# Minimum voltage for a clamped metal boat

## Claim and conventions

I want the smallest voltage that can bring a resistively heated evaporation boat to a required peak temperature. The boat is a dimpled tungsten strip holding a gold charge, clamped at both ends. I model it as a metal that obeys the Wiedemann-Franz law

$$\kappa = L_0\,\sigma\,T ,$$

where $\kappa$ is the thermal conductivity, $\sigma$ the electrical conductivity, $T$ the absolute temperature and $L_0$ the Lorenz number. The same $L_0$ holds throughout the strip, while $\sigma$ may depend on position and temperature.

Both clamped ends are at $T_c$, the hottest point of the strip is at $T_m>T_c$, and $V>0$ is the steady voltage between the clamped ends. The claim is

$$\boxed{V^2\;\ge\;4L_0\left(T_m^2-T_c^2\right)}$$

with equality when no heat leaves through the sides.

Side loss means heat that leaves the strip other than through the clamps: radiation, and heat delivered to the gold. I take it as outward or zero at every point. The gold carries no current in this model, and thermoelectric heat terms are left out.

I derive the bound twice. The first route follows the heat flow outward from the hottest cross-section. The second compares the temperature field with a function of the potential in a body of arbitrary three-dimensional shape.

## Route 1: heat flow from the hottest plane

### Setting up the balance

Let $x$ run along the strip from one clamp to the other, with cross-section $A(x)$. In this route $T$ and the potential are uniform over each cross-section. Let $\varphi(x)$ be the voltage drop counted from the left clamp, so that $\varphi$ runs from $0$ to $V$. For a current $I>0$, Ohm's law reads

$$\frac{d\varphi}{dx}=\frac{I}{\sigma A}.$$

The heat flow towards larger $x$ is

$$q=-\kappa A\frac{dT}{dx}.$$

I insert the Wiedemann-Franz law and use Ohm's law in the form $\sigma A\,d/dx = I\,d/d\varphi$:

$$q=-L_0\,T\,\sigma A\frac{dT}{dx}=-L_0\,I\,T\frac{dT}{d\varphi}.$$

The cross-section and the conductivity have both disappeared from this expression. That is the step which makes the final voltage independent of the profile.

With $w(x)\ge 0$ as the side loss per unit length, the steady energy balance is

$$\frac{dq}{dx}=I\frac{d\varphi}{dx}-w .$$

### Integrating to the right clamp

Since $T_m>T_c$, the maximum lies at some interior plane $x_m$. Just to its right the temperature does not rise with $x$, which gives $q\ge0$. Just to its left it does not fall, which gives $q\le0$. The heat flow is continuous, so $q(x_m)=0$.

Write $\varphi_m=\varphi(x_m)$. Integrating the balance from $x_m$ to $x>x_m$ gives

$$q(x)=I\,(\varphi-\varphi_m)-\Lambda(x),\qquad \Lambda(x)=\int_{x_m}^{x}w(x')\,dx'\ge 0 .$$

I equate the two expressions for $q$ and divide by $I$:

$$-L_0\,T\frac{dT}{d\varphi}=(\varphi-\varphi_m)-\frac{\Lambda}{I}.$$

Now I integrate over $\varphi$ from $\varphi_m$ to $V$. The left side is the derivative of $-L_0T^2/2$. Writing $V_R=V-\varphi_m$ and multiplying by 2, I get

$$L_0\left(T_m^2-T_c^2\right)=V_R^2-\frac{2}{I}\int_{\varphi_m}^{V}\Lambda\,d\varphi .$$

The last integral is not negative. Therefore

$$V_R\ge\sqrt{L_0\left(T_m^2-T_c^2\right)} .$$

### Adding the left side

Reflecting the strip turns the left part into the case just treated. With $V_L=\varphi_m$ I obtain

$$V_L\ge\sqrt{L_0\left(T_m^2-T_c^2\right)} .$$

The two parts are in series, so $V=V_L+V_R$ and

$$V\ge 2\sqrt{L_0\left(T_m^2-T_c^2\right)} .$$

Squaring gives the claim. Nothing in the argument requires $A(x)$ to be symmetric.

### When equality holds

If $w=0$ everywhere, both loss integrals vanish and both inequalities become equalities.

Conversely, suppose $w>0$ on some interval. Part of that interval lies on one side of the hottest plane. On that side $\Lambda$ becomes positive and stays positive up to the clamp. Its integral over $\varphi$ is then positive and the corresponding inequality is strict. Any such loss therefore raises the required voltage above the bound.

### Unequal clamps

The same two half-strip inequalities cover clamps at different temperatures $T_1$ and $T_2$, provided the maximum lies inside the strip:

$$V\ge\sqrt{L_0\left(T_m^2-T_1^2\right)}+\sqrt{L_0\left(T_m^2-T_2^2\right)} .$$

For $T_1=T_2=T_c$ this returns the claim.

## Route 2: a comparison function in three dimensions

### Equations and boundary conditions

A dimple bends the current lines, so I now drop the assumption of uniform cross-sections. The strip is a connected body $\Omega$. Let $\phi$ be the electric potential, with $\phi=0$ on one clamp face and $\phi=V$ on the other. Both faces have $T=T_c$. In the interior, conservation of charge and energy gives

$$\nabla\cdot(\sigma\nabla\phi)=0,$$

$$\nabla\cdot(\kappa\nabla T)+\sigma|\nabla\phi|^2=0 .$$

Let $S$ be the rest of the surface, including the dimple, with outward normal $n$. No current crosses it, and a heat flux $h\ge0$ leaves through it:

$$\sigma\,\partial_n\phi=0,\qquad -\kappa\,\partial_nT=h .$$

### The comparison function

I define

$$\Psi=L_0\left(T^2-T_c^2\right)-\phi\,(V-\phi) .$$

On both clamp faces $\Psi=0$. Its gradient, multiplied by $\sigma$, is

$$\sigma\nabla\Psi=2L_0\sigma T\nabla T-(V-2\phi)\,\sigma\nabla\phi
=2\kappa\nabla T-(V-2\phi)\,\sigma\nabla\phi .$$

Taking the divergence, I find

$$\nabla\cdot(\sigma\nabla\Psi)=2\left[\nabla\cdot(\kappa\nabla T)+\sigma|\nabla\phi|^2\right]-(V-2\phi)\,\nabla\cdot(\sigma\nabla\phi).$$

The square bracket vanishes by energy conservation and the last term by charge conservation. Hence

$$\nabla\cdot(\sigma\nabla\Psi)=0\quad\text{in }\Omega,\qquad \sigma\,\partial_n\Psi=-2h\quad\text{on }S .$$

The Joule heat has been absorbed into $\Psi$. What remains is a source-free problem whose side condition has a definite sign.

### Showing that the function cannot be positive

Let $\Psi_+=\max(\Psi,0)$. I multiply the equation for $\Psi$ by $\Psi_+$, integrate over the body and apply the divergence theorem. The clamp faces contribute nothing because $\Psi_+=0$ there. The result is

$$\int_\Omega\sigma|\nabla\Psi_+|^2\,d^3r=-2\int_S h\,\Psi_+\,dS\le 0 .$$

The left side cannot be negative, so it is zero. Since $\sigma>0$ and the body is connected, $\Psi_+$ is constant. It vanishes on the clamps, so it vanishes everywhere. This means $\Psi\le0$, or

$$L_0\left(T^2-T_c^2\right)\le\phi\,(V-\phi)=\frac{V^2}{4}-\left(\phi-\frac V2\right)^2\le\frac{V^2}{4}$$

at every point. Evaluating this at the hottest point gives

$$V^2\ge4L_0\left(T_m^2-T_c^2\right) .$$

### The loss-free strip

For $h=0$ I multiply by $\Psi$ itself instead of $\Psi_+$. The surface terms vanish, and

$$\int_\Omega\sigma|\nabla\Psi|^2\,d^3r=0 .$$

So $\Psi=0$ throughout, and the temperature is a function of the potential:

$$T^2=T_c^2+\frac{\phi\,(V-\phi)}{L_0} .$$

The potential is continuous and runs from $0$ to $V$, so it takes the value $V/2$ somewhere in the body. There the temperature reaches its maximum, with $V^2=4L_0(T_m^2-T_c^2)$. The shape of the dimple decides where this surface lies, but leaves its temperature unchanged.

## Numbers for the gold boat

I set the strip's peak at 1700 K and the clamps at 300 K. For the Lorenz number I assume the Sommerfeld value

$$L_0=\frac{\pi^2}{3}\left(\frac{k_B}{e}\right)^2,$$

which is 2.44 × 10⁻⁸ V²/K². The numbers below belong to this model. The minimum voltage is

$$V_{\min}=2\sqrt{L_0\left(T_m^2-T_c^2\right)},$$

or 0.523 V between the clamped ends.

Read the other way, the bound is a temperature ceiling for a given voltage:

$$T_m\le\sqrt{T_c^2+\frac{V^2}{4L_0}} .$$

A supply that leaves 0.5 V across the strip has a ceiling of 1630 K. It cannot reach the required peak, whatever the length, thickness or dimple shape.

The voltage $V$ between the clamped ends is varied in the plot, which shows the ceiling on the peak temperature with both clamps held at 300 K. The ceiling starts at the clamp temperature, rises with voltage and meets the required peak of 1700 K at $V_{\min}$ = 0.523 V. Peak temperatures above the curve are out of reach at that voltage.

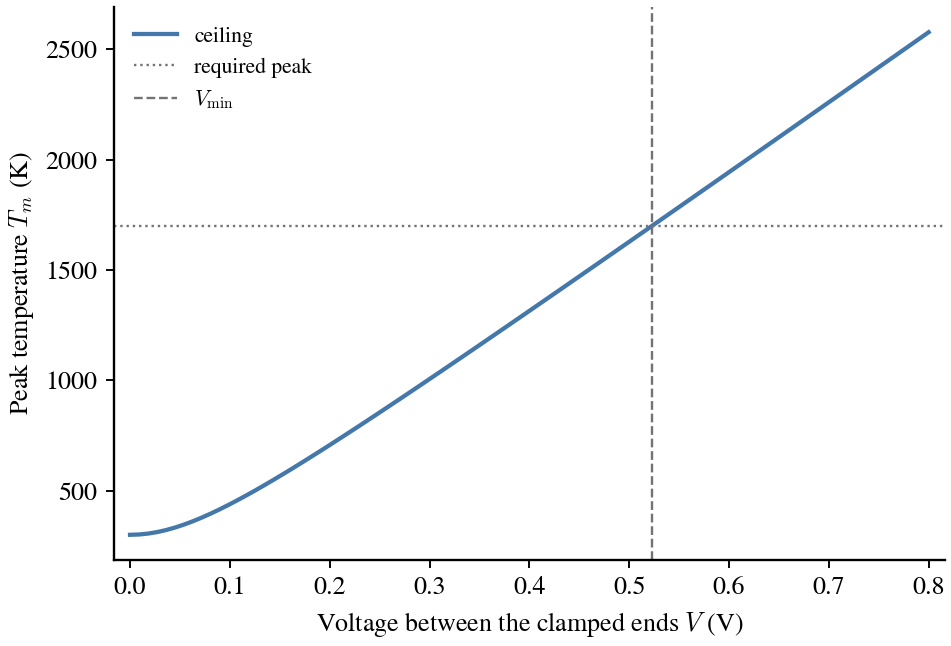

In the loss-free strip at $V_{\min}$, the surface at one quarter of the voltage has a temperature of 1480 K. If one clamp warms to 600 K while the other stays at 300 K, the two-clamp formula lowers the minimum to 0.510 V.

## A solved strip as a check

I want a case in which the temperature can be found directly as a function of position. I take a uniform strip of half-length $\ell$ and cross-section $A$, with $x=0$ now at its centre. Its resistivity is $1/\sigma=rT$ with constant $r$. The Wiedemann-Franz law then makes the thermal conductivity constant, $\kappa=L_0/r$.

For the side loss I choose a sink that removes a fixed fraction $f$ of the local Joule heat, with $0\le f<1$. At current density $j=I/A$ the energy balance is

$$\frac{L_0}{r}\frac{d^2T}{dx^2}+(1-f)\,j^2rT=0 .$$

The solution symmetric about the centre is

$$T=T_m\cos kx,\qquad k=jr\sqrt{\frac{1-f}{L_0}},\qquad \cos k\ell=\frac{T_c}{T_m},\qquad 0<k\ell<\frac{\pi}{2} .$$

The voltage follows by integrating the electric field:

$$V=\int_{-\ell}^{\ell}jrT\,dx=\frac{2jrT_m\sin k\ell}{k}=2\sqrt{\frac{L_0\left(T_m^2-T_c^2\right)}{1-f}} .$$

For $f=0$ this equals the bound. For $f>0$ it exceeds the bound by the factor $1/\sqrt{1-f}$.

The condition on $k\ell$ also fixes the current:

$$I=\frac{A}{r\ell}\sqrt{\frac{L_0}{1-f}}\;\arccos\frac{T_c}{T_m} .$$

I use a half-length of 20 mm, a cross-section of 2.5 mm², an assumed resistivity slope $r$ of 3 × 10⁻¹⁰ Ω m/K and, for the lossy case, an assumed fraction $f$ of 0.5.

| Model strip | Voltage (V) | Current (A) | Electrical power (W) | Heat into both clamps (W) |
|---|---:|---:|---:|---:|
| no side loss | 0.523 | 90.7 | 47.5 | 47.5 |
| with side loss | 0.740 | 128 | 94.9 | 47.5 |

The clamp heat is the same in both rows because $T_c/T_m$ fixes $k\ell$, and with it the temperature profile. The added electrical power leaves through the sides. Doubling $A$ at fixed $\ell$ doubles the current and leaves the voltage unchanged.

## What each route assumes

**Both routes.** I used a steady direct current, the Wiedemann-Franz law with one $L_0$, equal clamp temperatures for the boxed result, and no thermoelectric heat terms. The voltage is taken between the surfaces that are at $T_c$. A series resistance $R_s$ outside them raises the supply voltage to $V+IR_s$. The side loss must not be negative at any point, so the gold may not take heat from one part of the strip and return it to another.

**Route 1.** Temperature and potential are uniform over each cross-section. The area may vary along the strip without symmetry. The loss $w$ may leave through the surface or through a distributed sink, as in the solved strip. This route gives the loss integral explicitly, and it shows that a loss over any interval makes the inequality strict.

**Route 2.** Temperature and potential may vary in all three directions, so a dimple of any depth that leaves the body connected is covered. Each clamp face must be an equipotential at $T_c$. The conductivity must be positive and bounded, and the fields regular enough for the divergence theorem. A joint between two metals with the same $L_0$ is allowed if $T$, $\phi$ and the normal heat and charge fluxes are continuous there: the surface terms from its two sides then cancel. The loss enters as a flux through the surface, and the argument as written proves equality for zero loss without proving the converse.